# Do better spins call for a longer phase-flip code?

**Question.** I am planning a register of germanium hole spins whose noise bias is $\eta=p_z/p_x=$ 100. Here $p_z$ and $p_x$ are the probabilities of a phase flip and of a bit flip, per spin and per correction round. For the phase flips I assume $p_z=$ 0.06, which gives $p_x=$ 6.0 × 10⁻⁴. All flips are independent and the syndromes are perfect. I want to protect one logical qubit with a phase-flip repetition code of odd length $n$.

How does the best length respond, in sign and size, to each of these changes?

- **A.** Bit flips become ten times rarer, with $p_z$ unchanged.
- **B.** Phase flips are halved, with $p_x$ unchanged.
- **C.** Both kinds of flip become ten times rarer.
- **D.** Phase flips are doubled, with $p_x$ unchanged.

A and D both raise the bias. Do both call for a longer code, and do both help?

---

**Answer.** Both call for a longer code, but A lowers the error and D raises it. C calls for a shorter code although the bias stays the same. The best length depends on $p_z$ and $p_x$ separately, and the bias alone does not fix it.

## What an extra pair of spins buys

Take the code states $|{+}{+}\cdots{+}\rangle$ and $|{-}{-}\cdots{-}\rangle$, with checks $X_jX_{j+1}$. A phase flip $Z$ exchanges $|+\rangle$ and $|-\rangle$ on one spin. The checks fix the pattern of phase flips up to its complement, and the decoder picks the pattern with fewer flips. It therefore fails when at least $m=(n+1)/2$ spins have flipped:

$$P_n=\sum_{k=m}^{n}\binom nk p_z^k(1-p_z)^{n-k}.$$

A bit flip $X$ commutes with every check, so it goes unseen. Since $X|+\rangle=|+\rangle$ and $X|-\rangle=-|-\rangle$, an odd number of bit flips reverses the relative sign of the two code states. The probability of this is at most $np_x$. The sum

$$F_n=P_n+np_x$$

is thus an upper bound on the failure probability per round. I call it the error budget, and the best length is the odd $n$ that minimises it.

Now add two spins. The majority vote changes its outcome in two cases:

- There were $m$ flips among the $n$ spins, and both new spins are sound. A failure is repaired.
- There were $m-1$ flips, and both new spins are flipped. A success is spoiled.

Because $\binom{n}{m}=\binom{n}{m-1}$, the net gain is

$$G_n=P_n-P_{n+2}=\binom nm\,[p_z(1-p_z)]^m\,(1-2p_z).$$

The price of the pair is $2p_x$. For $0<p_z<1/2$ the gains shrink with length, since

$$\frac{G_{n+2}}{G_n}=\frac{2(2m+1)}{m+1}\,p_z(1-p_z)<4p_z(1-p_z)<1.$$

The rule follows: **keep adding pairs while $G_n>2p_x$, then stop.**

## The logarithmic law

The binomial coefficient obeys $\binom nm=\tfrac12\binom{2m}{m}$, and $\binom{2m}{m}$ lies between $4^m/(2m+1)$ and $4^m$. Hence $\ln G_n=-m\Lambda+O(\ln m)$ at fixed $p_z$, with

$$\Lambda=\ln\frac{1}{4p_z(1-p_z)}.$$

Setting $G_n=2p_x$ gives, to leading logarithm as $p_x\to0$ at fixed $p_z$,

$$n\simeq L=\frac{2\ln(1/p_x)}{\Lambda}.$$

When $p_z\ll1$ as well, $\Lambda$ reduces to $\ln[1/(4p_z)]$. At finite $p_x$ the dropped terms shift the length, so I use $L$ to predict the changes and the pair rule to find the integer.

## Reasoning first

**A: longer.** The gains $G_n$ stay as they were, but each pair now costs a tenth as much. More pairs pay for themselves. The law predicts a shift of $2\ln10/\Lambda=$ 3.09 spins.

**B: shorter.** A smaller $p_z$ makes $\Lambda$ larger, so each pair suppresses phase errors more strongly. Fewer pairs bring the gain down to the unchanged price. The predicted shift is −3.07 spins.

**C: shorter.** Two effects compete. Rarer bit flips favour length, while rarer phase flips make length less necessary. Write the law as

$$L=2\,\frac{\ln(1/p_x)}{\Lambda}.$$

The numerator of the fraction rises from 7.42 by 2.30, and the denominator rises from 1.49 by 2.25. The relative rise of the denominator is larger, so the fraction falls. The predicted shift is −4.76 spins.

**D: longer.** This is B in reverse. Each pair suppresses phase errors less, so more pairs are needed before the gain drops to the price. The predicted shift is 7.25 spins.

For small changes, the two competing responses are

$$\frac{\partial L}{\partial\ln p_x}=-\frac{2}{\Lambda},\qquad
\frac{\partial L}{\partial\ln p_z}=\frac{L}{\Lambda}\,\frac{1-2p_z}{1-p_z}.$$

At your starting point they are −1.34 and 6.26. The phase-flip response has the larger magnitude, so a small common reduction of both rates also lowers $L$.

## Then the calculation

At the start, the gain from going from 5 to 7 spins is 0.00158, above the price 0.00120. Going from 7 to 9 would gain 3.12 × 10⁻⁴, below the price. The best length is therefore 7.

Repeating the test for each change gives the table below. The last column keeps the original 7 spins after the change.

| Case | $p_z$ | $p_x$ | Bias | $L$ | Best $n$ | $F_n$ at best $n$ | $F_n$ at old $n$ |
|---|---|---|---|---|---|---|---|
| Start | 0.06 | 6.0 × 10⁻⁴ | 100 | 9.96 | 7 | 0.00459 | 0.00459 |
| A | 0.06 | 6.0 × 10⁻⁵ | 1000 | 13.1 | 9 | 6.20 × 10⁻⁴ | 8.11 × 10⁻⁴ |
| B | 0.030 | 6.0 × 10⁻⁴ | 50 | 6.90 | 5 | 0.00326 | 0.00423 |
| C | 0.0060 | 6.0 × 10⁻⁵ | 100 | 5.20 | 3 | 2.88 × 10⁻⁴ | 4.20 × 10⁻⁴ |
| D | 0.12 | 6.0 × 10⁻⁴ | 200 | 17.2 | 11 | 0.00740 | 0.00957 |

The integer shifts are 2, -2, -4 and 4 spins for A to D. The logarithmic law gives all four signs correctly and overestimates all four sizes. These numbers belong to the model with your assumed $p_z$.

The phase-flip probability $p_z$ at which two neighbouring odd lengths have the same error budget is plotted against the bit-flip probability $p_x$, with the start and the four cases as points. Between two neighbouring curves a single length is best, and it grows upwards and to the left. From the start at $p_z=$ 0.06, A lies to the left, B below and D above, just over the curve where 9 and 11 spins are equal, while C lies to the left and so far down that it falls just below the lowest curve, where 3 spins are best.

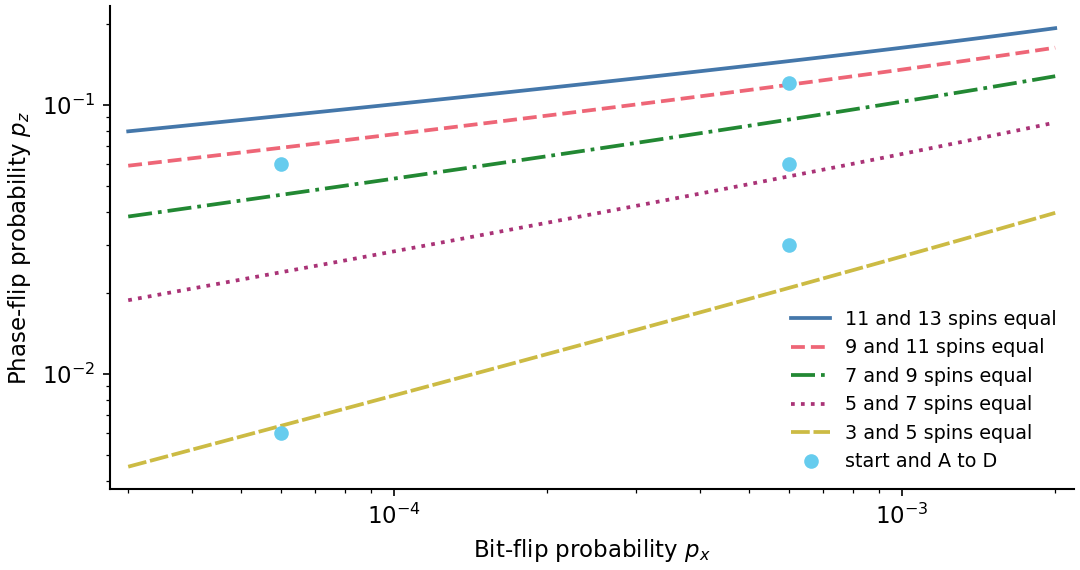

## Why A helps more than B

For $p_z<1/2$, $P_n$ tends to zero as $n$ grows, so it is the sum of all later gains. Those gains fall faster than a geometric series with ratio $4p_z(1-p_z)$. At the best length $G_n\le2p_x$, and so

$$P_n<\frac{2p_x}{1-4p_z(1-p_z)}.$$

In every row of the table this bound is below $np_x$. Bit flips therefore make up more than half of the budget once the length has been optimised.

That explains the sizes. In A the budget falls to 0.135 of its starting value, because the larger part has been attacked directly. In B it falls to 0.710: halving the phase flips helps mainly by letting you remove two spins that could suffer bit flips. In D it rises to 1.61 times the starting value, even though the bias has doubled.

## If both rates keep falling

At fixed bias $\eta=$ 100, the shortening stops at 3 spins. Going from 3 to 5 pays if

$$3p_z(1-p_z)^2(1-2p_z)>\frac{2}{\eta}.$$

This cannot hold once $p_z\le2/(3\eta)=$ 0.00667. Going from 1 to 3 still pays, because it requires $(1-p_z)(1-2p_z)>2/\eta$, and the left side exceeds $1-3p_z\ge1-2/\eta$. Case C already lies in this range. Reducing both rates further at the same bias leaves the best length at 3 while the error budget continues to fall.